Dear colleague,

The compensation of the diagonal Born–Oppenheimer correction by the geometric phase is derived for a circular cone, and here I drop the circularity. The compensation survives. The blocking of transfer that appears when the phase is omitted does not: it is lifted at second order in the difference between the two slopes of the cone. I derive both statements and then give you their size for a model defect in a semiconductor.

**The model**

Take two electronic states without spin–orbit coupling, in a basis that does not depend on the nuclear positions. They are coupled linearly to two vibrations, $x=r\cos\varphi$ and $y=r\sin\varphi$, of equal mass $M$ and frequency $\omega$:

$$H=\left(-\frac{\hbar^2}{2M}\nabla^2+\frac12M\omega^2r^2\right)\mathbf 1+F\left[(1+\varepsilon)\,x\,\sigma_z+(1-\varepsilon)\,y\,\sigma_x\right].$$

The $\sigma$ are Pauli matrices, $F>0$ is the mean slope, and $0\le\varepsilon<1$. The circular cone has $\varepsilon=0$. Define $\rho>0$ and the mixing angle $\theta(\varphi)$ by

$$\rho\,e^{i\theta}=e^{i\varphi}+\varepsilon e^{-i\varphi},\qquad \rho^2=1+\varepsilon^2+2\varepsilon\cos2\varphi. \tag{1}$$

The coupling becomes $F\rho r(\sigma_z\cos\theta+\sigma_x\sin\theta)$. The two sheets are $E_\pm=\tfrac12M\omega^2r^2\pm F\rho r$, with real electronic states

$$|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

Because $\varepsilon<1$, the angle $\theta$ gains $2\pi$ in one circuit of the apex, and both states change sign. The total wavefunction $\chi_+|+\rangle+\chi_-|-\rangle$ is single-valued, so the nuclear amplitudes $\chi_\pm$ must change sign too. This is the geometric phase. By *omitting the phase* I mean keeping the same equations but making $\chi_\pm$ periodic.

With a prime for $d/d\varphi$, we have $\partial_\varphi|\pm\rangle=\pm\tfrac12\theta'|\mp\rangle$, and neither state depends on $r$. The column $\chi=(\chi_+,\chi_-)^T$ therefore obeys

$$i\hbar\,\partial_t\chi=\left[-\frac{\hbar^2}{2Mr}\,\partial_r\,r\,\partial_r+\frac{\hbar^2}{2Mr^2}\,\Lambda+\mathrm{diag}(E_+,E_-)\right]\chi,$$

$$\Lambda=\left(-i\partial_\varphi-\tfrac12\theta'\sigma_y\right)^2=-\partial_\varphi^2+\tfrac14\theta'^2+i\sigma_y\left(\theta'\partial_\varphi+\tfrac12\theta''\right). \tag{2}$$

Here $\sigma_y$ acts on the sheet index. The second term of $\Lambda$ gives the diagonal correction $D=\hbar^2\theta'^2/8Mr^2$, and the last term carries all the coupling between the sheets.

**Where circularity enters**

For $\varepsilon=0$ we have $\theta=\varphi$ and $\rho=1$. Amplitudes proportional to $e^{ij\varphi}$ then keep their $j$, and

$$\Lambda=\left(j^2+\tfrac14\right)\mathbf 1-j\sigma_y,\qquad\text{with eigenvalues }\left(j\mp\tfrac12\right)^2 .$$

Near the apex the kinetic terms dominate, so an eigenvalue $\nu^2$ gives a regular solution proportional to $r^{|\nu|}$.

With the phase, $j$ is a half-integer. For $j=\pm\tfrac12$ the centrifugal term $\tfrac14$, the diagonal term $\tfrac14$ and the coupling $-\tfrac12$ cancel in one combination of the sheets, whose amplitude can stay finite at the apex.

Without the phase, $j$ is an integer. Every eigenvalue is at least $\tfrac14$, and the amplitude vanishes at the apex at least as fast as $r^{1/2}$. The channels $j\ne0$ remain coupled, but at $j=0$ the coupling vanishes, and a packet started there on the upper sheet stays on it.

Circularity was thus used twice. Constant $\theta'$ and $\rho$ conserve $j$, and $\theta''=0$ removes the coupling from the channel $j=0$.

**The elliptical cone**

Equation (1) gives $\theta=\varphi+\operatorname{Im}\ln(1+\varepsilon e^{-2i\varphi})$. Differentiating and summing the geometric series,

$$\theta'=\frac{1-\varepsilon^2}{\rho^2}=1+2\sum_{n=1}^\infty(-\varepsilon)^n\cos2n\varphi .$$

Let a bar denote the mean over $\varphi$. Parseval's theorem gives

$$\overline{\theta'^2}=1+2\sum_{n=1}^\infty\varepsilon^{2n}=\frac{1+\varepsilon^2}{1-\varepsilon^2},\qquad \overline{\theta''^2}=8\sum_{n=1}^\infty n^2\varepsilon^{2n}=\frac{8\varepsilon^2(1+\varepsilon^2)}{(1-\varepsilon^2)^3}. \tag{3}$$

The diagonal correction now depends on direction, and its mean grows by the factor $1+2\varepsilon^2+O(\varepsilon^4)$.

The spectrum of $\Lambda$ nevertheless stays where it was. Let $\sigma_y\xi_s=s\,\xi_s$ with $s=\pm1$. The squared form in (2) shows that

$$\chi=e^{is\theta/2}\,e^{i\nu\varphi}\,\xi_s\qquad\text{satisfies}\qquad\Lambda\chi=\nu^2\chi .$$

One circuit multiplies this function by $-e^{2\pi i\nu}$. With the phase, $\nu$ is therefore an integer, and without it a half-integer. In either case the set is complete, being a Fourier basis multiplied by a factor of unit modulus. The lowest eigenvalue is $0$ with the phase and $\tfrac14$ without it, for every $\varepsilon<1$.

You can follow the cancellation at order $\varepsilon^2$. For $s=1$ write $\Lambda=[p+\tfrac12(1-\theta')]^2$ with $p=-i\partial_\varphi-\tfrac12$. Its expectation value in the old zero mode, $j=\tfrac12$, is $\tfrac14(\overline{\theta'^2}-1)=\tfrac12\varepsilon^2+O(\varepsilon^4)$, which is the excess of the mean diagonal term. The first-order term $\varepsilon(p\cos2\varphi+\cos2\varphi\,p)$ connects this mode to $j=\tfrac52$ and $j=-\tfrac32$, with matrix elements $\pm\varepsilon$. Both have the unperturbed eigenvalue $4$, so the second-order shift is $-2\varepsilon^2/4$, and the excess is removed.

**The first correction to the transfer**

Prepare a normalised ring-shaped packet of width $w$ on the upper sheet:

$$\chi_+(0)=\frac{r^2}{w^3}\,e^{-r^2/2w^2}\,\frac{e^{ij\varphi}}{\sqrt{2\pi}},\qquad\chi_-(0)=0 .$$

I compare $j=\tfrac12$ with the phase and $j=0$ without it. These are the lowest channels of the two descriptions, and they have the same initial density. The factor $r^2$ keeps the action of the Hamiltonian on the packet square-integrable, so we may expand to first order in time. The off-diagonal element of (2) gives

$$\chi_-(t)=\frac{i\hbar t}{2Mr^2}\left(ij\theta'+\tfrac12\theta''\right)\chi_+(0)+o(t).$$

The two terms in the bracket are in quadrature, and the packet has $\langle r^{-4}\rangle=1/2w^4$. The population of the lower sheet is then

$$P_j(t)=C_j\,\frac{t^2}{\tau^2}+o(t^2),\qquad \tau=\frac{2\sqrt2\,Mw^2}{\hbar},\qquad C_j=j^2\,\overline{\theta'^2}+\tfrac14\,\overline{\theta''^2}.$$

The slope $F$ has dropped out, because the potential is diagonal in the sheets. Inserting (3),

$$C_j=\frac{1+\varepsilon^2}{1-\varepsilon^2}\left[j^2+\frac{2\varepsilon^2}{(1-\varepsilon^2)^2}\right]=j^2+2(j^2+1)\,\varepsilon^2+O(\varepsilon^4). \tag{4}$$

With the phase, the early transfer exceeds its circular value by the factor $4C_{1/2}=1+10\varepsilon^2+O(\varepsilon^4)$. Without the phase, the blocked channel opens through $\theta''$, with $C_0=2\varepsilon^2+O(\varepsilon^4)$. The fraction of the correct early transfer that a calculation without the phase recovers is

$$Q=\frac{C_0}{C_{1/2}}=\frac{8\varepsilon^2}{1+6\varepsilon^2+\varepsilon^4}. \tag{5}$$

The missing part is $C_{1/2}-C_0=\tfrac14\overline{\theta'^2}$, the mean diagonal term itself. Ellipticity thus reduces the relative error of omitting the phase while it increases the absolute one.

The plot below shows the two coefficients from (4) and their difference against $\varepsilon$, on a logarithmic scale. Towards the circular cone $C_{1/2}$ tends to $\tfrac14$, while $C_0$ vanishes as $2\varepsilon^2$ and the blocking returns. As $\varepsilon$ grows, $C_0$ overtakes the slowly rising missing part at the line marked $Q=\tfrac12$, and the ratio of the two coefficients approaches one.

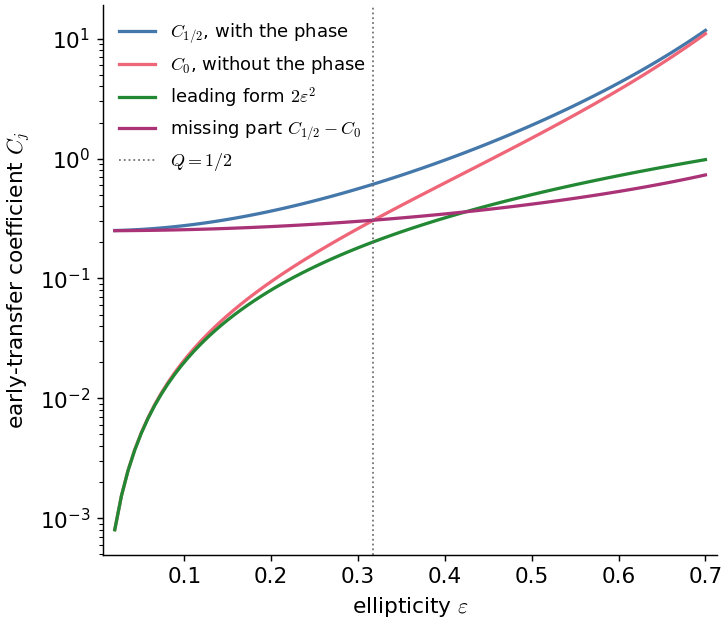

**Size for a model defect**

Consider a semiconductor defect with an orbital doublet coupled to two local vibrations. I assume $\hbar\omega$ = 50 meV and $\varepsilon$ = 0.2, so the slopes stand in the ratio $(1+\varepsilon)/(1-\varepsilon)$ = 1.5. All numbers below belong to this model. I choose $w^2=\hbar/M\omega$, which removes $M$ and gives $\tau=2\sqrt2/\omega$ = 37.2 fs.

On the ring $r=w$, the circular cone has $D=\hbar\omega/8$ = 6.25 meV. On the elliptical cone $D$ runs from 2.78 meV along $x$ to 14.1 meV along $y$, with a mean of 6.77 meV. A calculation restricted to $j=\tfrac12$ would keep the excess of 0.52 meV as a false barrier in the zero mode; the admixture of the other channels cancels it.

The table sets the full results (4) and (5) beside their leading forms, for the model value of $\varepsilon$ and three other assumed values.

| $\varepsilon$ | Slope ratio | $4C_{1/2}$ | $1+10\varepsilon^2$ | $Q$ | $8\varepsilon^2$ |
|---|---|---|---|---|---|
| 0.05 | 1.11 | 1.025 | 1.025 | 0.0197 | 0.0200 |
| 0.1 | 1.22 | 1.103 | 1.100 | 0.0755 | 0.0800 |
| 0.2 | 1.50 | 1.459 | 1.400 | 0.258 | 0.320 |
| 0.4 | 2.33 | 3.886 | 2.600 | 0.645 | 1.28 |

By (5), $Q$ reaches one half at $\varepsilon=\sqrt3-\sqrt2$, a slope ratio of 1.93.

For our defect, ellipticity raises the mean diagonal correction by 8.3% and leaves the zero eigenvalue in place. For the stated packet and $t\to0$, it raises the transfer by 46%, of which the first correction supplies 40 percentage points. If you omit the phase, you obtain 26% of the correct early transfer, where the circular cone would give you none.